## First spanning crystallite in an amorphous barrier

An amorphous barrier film of thickness $L$ lies between the planes $z=0$ and $z=L$, with copper above $z=L$. A crystallite is called *spanning* when it touches both planes. The quantity sought is $S(t)$, the probability that no spanning crystallite with its centre in an area $A$ of the film exists at time $t$. If the first spanning crystallite is taken as the end of the barrier's life, $S(t)$ is the survival probability.

The premises are as follows.

- The film is fully amorphous at $t=0$ and is held at constant temperature.
- Nuclei appear independently of one another, at a constant rate $I$ per unit volume and time, with the same rate at every height.
- A nucleus has zero initial radius. Its crystallite grows as a sphere of radius $v(t-s)$, where $s$ is the time of nucleation and $v$ is a constant speed. The parts of the sphere beyond the faces are cut off.
- Impingement is neglected: no crystallite hinders the nucleation or growth of another.

Two combinations of these parameters carry the whole problem:

$$\Gamma = IAL,\qquad \theta=\frac{L}{v}.$$

$\Gamma$ is the total nucleation rate beneath the area $A$, and $\theta$ is the time in which a growth front crosses the film. Their product $g=\Gamma\theta=IAL^2/v$ is the expected number of nuclei in one crossing time.

### The delay between nucleation and spanning

A nucleus at height $z$ lies at distance $z$ from the lower face and $L-z$ from the upper face. Its crystallite spans when the radius equals the larger distance, so the delay after nucleation is

$$\tau(z)=\frac{\max(z,\,L-z)}{v}.$$

The delay is $\theta/2$ for a nucleus in the mid-plane and $\theta$ for a nucleus at either face. A nucleus formed at time $s$ has produced a spanning crystallite by time $t$ if and only if $s\le t-\tau(z)$.

### A model with two sites

Replace the film by two nucleation sites, at heights $L/4$ and $3L/4$. Each site fires once, after an exponentially distributed waiting time with rate $k=\Gamma/2$, and the two waiting times are independent. The initial total rate is then $2k=\Gamma$, as in the film.

Both sites have the same larger distance, $3L/4$, and hence the same delay $3\theta/4$. For $t\ge 3\theta/4$, a given site has no spanning crystallite if it fires later than $t-3\theta/4$. The probability of this is

$$\int_{t-3\theta/4}^{\infty}k\,e^{-ks}\,ds=e^{-k(t-3\theta/4)}.$$

Independence lets the two probabilities be multiplied, which gives

$$S_2(t)=\begin{cases}1, & t\le \tfrac34\theta,\\[4pt] \exp\!\left[-\Gamma\left(t-\tfrac34\theta\right)\right], & t\ge\tfrac34\theta.\end{cases}$$

Written in the original parameters, the second line is

$$S_2(t)=\exp\!\left[-IAL\left(t-\frac{3L}{4v}\right)\right].$$

The restriction to one firing per site does not affect this result. A second nucleus at the same site would have the same delay as the first and would therefore span later.

### The film with uniform nucleation

In the film, a nucleus is a point $(z,s)$ in height and time. The number of nuclei in any region of this plane has a Poisson distribution, because nucleation events are independent and have a fixed rate. Its mean is $IA$ times the area of the region. A Poisson variable of mean $\mu$ vanishes with probability $e^{-\mu}$, so

$$S(t)=e^{-\mu(t)},\qquad \mu(t)=IA\int_0^L \max\bigl(0,\;t-\tau(z)\bigr)\,dz .$$

The integral is simplest with the delay as variable. Each delay $\tau$ between $\theta/2$ and $\theta$ belongs to two heights, $z=v\tau$ and $z=L-v\tau$. An interval $d\tau$ therefore corresponds to a total thickness $2v\,d\tau$. The delay is thus uniformly distributed between $\theta/2$ and $\theta$.

For $\theta/2\le t\le\theta$, the heights with $\tau\le t$ contribute:

$$\mu(t)=IA\int_{\theta/2}^{t}2v\,(t-\tau)\,d\tau=IAv\left(t-\frac{\theta}{2}\right)^2=\frac{\Gamma}{\theta}\left(t-\frac{\theta}{2}\right)^2 .$$

For $t\ge\theta$, every height contributes:

$$\mu(t)=IA\int_{\theta/2}^{\theta}2v\,(t-\tau)\,d\tau=IA\left(Lt-\frac{3L^2}{4v}\right)=\Gamma\left(t-\frac34\theta\right).$$

For $t\le\theta/2$, $\mu=0$. At $t=\theta$ the two expressions agree, both being $g/4$. The general statement is therefore

$$\boxed{\,S(t)=\exp\!\left[-IAL\left(t-\frac{3L}{4v}\right)\right],\qquad t\ge\frac{L}{v}\,}$$

with the quadratic exponent between $L/(2v)$ and $L/v$.

### Why two sites give the film's result

For $t\ge\theta$ the integrand $t-\tau(z)$ is positive at every interior height. Since it is linear in the delay, the distribution of delays enters through its mean alone. The mean of a uniform distribution between $\theta/2$ and $\theta$ is $3\theta/4$, and both sites of the model have this delay. Hence $S_2(t)=S(t)$ for every $t\ge\theta$.

No single site both agrees with the film at all $t\ge\theta$ and shares its mirror symmetry about $z=L/2$. A single site of rate $\kappa$ at height $z$ gives $\exp[-\kappa(t-\tau(z))]$ once $t\ge\tau(z)$. Agreement with the film at all $t\ge\theta$ requires $\kappa=\Gamma$ and $\tau(z)=3\theta/4$. The site must then lie at $L/4$ or at $3L/4$, and either choice breaks the symmetry. A single symmetric site lies at $L/2$ and has the delay $\theta/2$.

Before $t=\theta$ the two-site model and the film differ. Let $D=\ln S_2-\ln S$ be the difference of their exponents. Subtraction gives

$$D(t)=\begin{cases}\dfrac{\Gamma}{\theta}\left(t-\dfrac{\theta}{2}\right)^2, & \tfrac12\theta\le t\le\tfrac34\theta,\\[10pt] \dfrac{\Gamma}{\theta}\,(\theta-t)^2, & \tfrac34\theta\le t\le\theta,\end{cases}$$

and $D=0$ at all other times. The first line rises and the second falls, so the maximum lies at $t=3\theta/4$ and equals $g/16$. At every time, therefore,

$$e^{-g/16}\,S_2(t)\le S(t)\le S_2(t).$$

The film can fail earlier because nuclei near its mid-plane have delays shorter than $3\theta/4$.

### From two sites to a continuum

Place $N$ sites at heights $z_j=(j-\tfrac12)L/N$, with $j=1,\dots,N$, and give each the rate $\Gamma/N$. Multiplying the single-site probabilities gives

$$S_N(t)=\exp\!\left[-\frac{\Gamma}{N}\sum_{j=1}^{N}\max\bigl(0,\;t-\tau(z_j)\bigr)\right].$$

The case $N=2$ is the model above. As $N\to\infty$, the sum becomes the integral in $\mu(t)$, because the summand is a continuous function of height. For $t\ge\theta$ and any $N$, the exponent is $-\Gamma(t-\bar\tau_N)$, where $\bar\tau_N$ is the mean delay of the sites. Summing the arithmetic series gives

$$\bar\tau_N=\begin{cases}\dfrac34\,\theta, & N\text{ even},\\[8pt]\left(\dfrac34-\dfrac{1}{4N^2}\right)\theta, & N\text{ odd}.\end{cases}$$

Every even $N$ thus reproduces the film's result for $t\ge\theta$. For odd $N$ the central site sits at the kink of $\tau(z)$, and the mean delay is too short by $\theta/(4N^2)$.

### Numbers for a model barrier

Consider a model amorphous alloy barrier of thickness 50 nm under copper, held at 800 K. The area is a square of side 2000 nm. At this temperature the nucleation rate is assumed to be $I=$ 10¹⁰ cm⁻³ s⁻¹ and the growth speed is assumed to be $v=$ 0.05 nm/s. All results below are those of the model and rest on these two assumed values.

The crossing time is $\theta=$ 1000 s, the total nucleation rate is $\Gamma=$ 0.00200 s⁻¹, and their product is $g=$ 2. The table compares the film with the two-site model.

| $t$ (s) | $\mu(t)$, film | $S(t)$, film | $S_2(t)$, two sites |
|---|---|---|---|
| 600 | 0.0200 | 0.980 | 1 |
| 750 | 0.125 | 0.882 | 1 |
| 900 | 0.320 | 0.726 | 0.741 |
| 1000 | 0.500 | 0.607 | 0.607 |
| 1500 | 1.50 | 0.223 | 0.223 |

The second row is the time $3\theta/4$ of greatest difference in the exponents, where $D=g/16=$ 0.125. The fourth row is $t=\theta$, from which time onwards the two columns coincide.

The film's curve leaves 1 earlier and more gradually than that of the two-site model, and the two merge at $t=\theta$. Plotted are $S(t)$ and $S_2(t)$ for the model barrier, with $L=$ 50 nm, a square of side 2000 nm, $I=$ 10¹⁰ cm⁻³ s⁻¹ and $v=$ 0.05 nm/s held fixed.

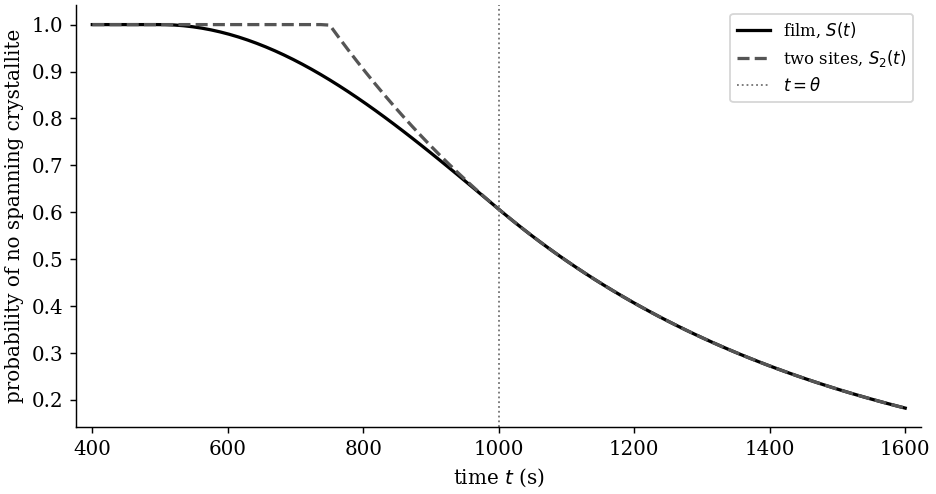

**Median.** Setting $S=\tfrac12$ in the boxed result gives

$$t_{1/2}=\frac{3L}{4v}+\frac{\ln2}{IAL},\qquad\text{if}\quad \frac{IAL^2}{4v}\le\ln2 .$$

The condition ensures $t_{1/2}\ge\theta$. It is met here, since $g/4=$ 0.500 and $\ln2=$ 0.693. The median is 1097 s in both models.

**Mean.** The mean time of the first spanning event is $\int_0^\infty S\,dt$. For two sites it is $\tfrac34\theta+1/\Gamma=$ 1250 s. For the film, the three time intervals contribute

$$\langle t\rangle=\frac{\theta}{2}+\frac12\sqrt{\frac{\pi\theta}{\Gamma}}\;\operatorname{erf}\!\left(\frac{\sqrt g}{2}\right)+\frac{e^{-g/4}}{\Gamma},$$

which is 1231 s. The film's mean is the smaller one, as $S\le S_2$ requires.

**Early failures.** Let $t_p$ be the time at which a spanning crystallite exists with probability $p$. If $-\ln(1-p)\le g/4$, this time falls in the quadratic interval of the film, and

$$t_p=\frac{\theta}{2}+\sqrt{\frac{-\theta\ln(1-p)}{\Gamma}} .$$

For $p=$ 0.01 this gives 571 s. The two-site model gives $\tfrac34\theta-\ln(1-p)/\Gamma=$ 755 s. The linear exponent, used outside its range $t\ge\theta$, thus puts this early failure too late.

### The thickness with the shortest median life

The median contains two opposing effects of thickness. A thicker film takes longer to cross, but it also holds more nuclei. At fixed $I$, $A$ and $v$, the derivative of $t_{1/2}$ with respect to $L$ vanishes at

$$L_*=\sqrt{\frac{4v\ln2}{3IA}},\qquad t_{1/2}(L_*)=\frac{3L_*}{2v}.$$

At this thickness $IAL_*^2/(4v)=\tfrac13\ln2$, so the condition for the linear exponent is met. The second derivative, $2\ln2/(IAL^3)$, is positive, so $L_*$ is a minimum. For films too thick to meet the condition, the quadratic exponent gives

$$t_{1/2}=\frac{L}{2v}+\sqrt{\frac{\ln2}{IAv}},$$

which rises with $L$. The two forms join continuously, so $L_*$ is the minimum over all thicknesses. With the assumed rates, $L_*=$ 34.0 nm and the shortest median is 1020 s. Below $L_*$, thinning the film lengthens the median time to the first spanning crystallite, because the nucleation term $\ln2/(IAL)$ then rises by more than the delay term $3L/(4v)$ falls.

### What impingement does to the result

Suppose now that growth stops where crystallites meet and that nucleation, still at rate $I$, is confined to the remaining amorphous volume. This process can be built from the unhindered one. Draw nuclei throughout the film as before, and discard each nucleus that falls inside an existing crystallite. Every crystallite that remains lies within the sphere it would have filled without hindrance.

If a hindered crystallite spans the film by time $t$, its unhindered sphere does so too. The probability $S_{\text{imp}}(t)$ that no single crystallite spans the film therefore obeys

$$S_{\text{imp}}(t)\ge S(t).$$

The result without impingement is a lower bound on the probability that no single crystallite connects the faces. The bound does not cover chains of several touching crystallites, which can connect the faces even when none of their members spans the film.

### Problems

**1.** In addition to the uniform nucleation, nuclei form on the lower face at a constant rate $I_s$ per unit area and time. Find $S(t)$ for $t\ge L/v$.

*Solution.* A nucleus on the face has the delay $L/v$. The expected number of spanning crystallites from the face is $I_sA(t-L/v)$. The two populations are independent, so their exponents add:

$$S(t)=\exp\!\left[-IAL\left(t-\frac{3L}{4v}\right)-I_sA\left(t-\frac{L}{v}\right)\right].$$

**2.** Find the ratio $S_3/S$ for $t\ge\theta$, and evaluate it for the model barrier.

*Solution.* Three sites lie at $L/6$, $L/2$ and $5L/6$. Their delays are $5\theta/6$, $\theta/2$ and $5\theta/6$, with mean $13\theta/18$. This is shorter than $3\theta/4$ by $\theta/36$, so $S_3/S=e^{-g/36}$, independent of time. For the model barrier the ratio is 0.946.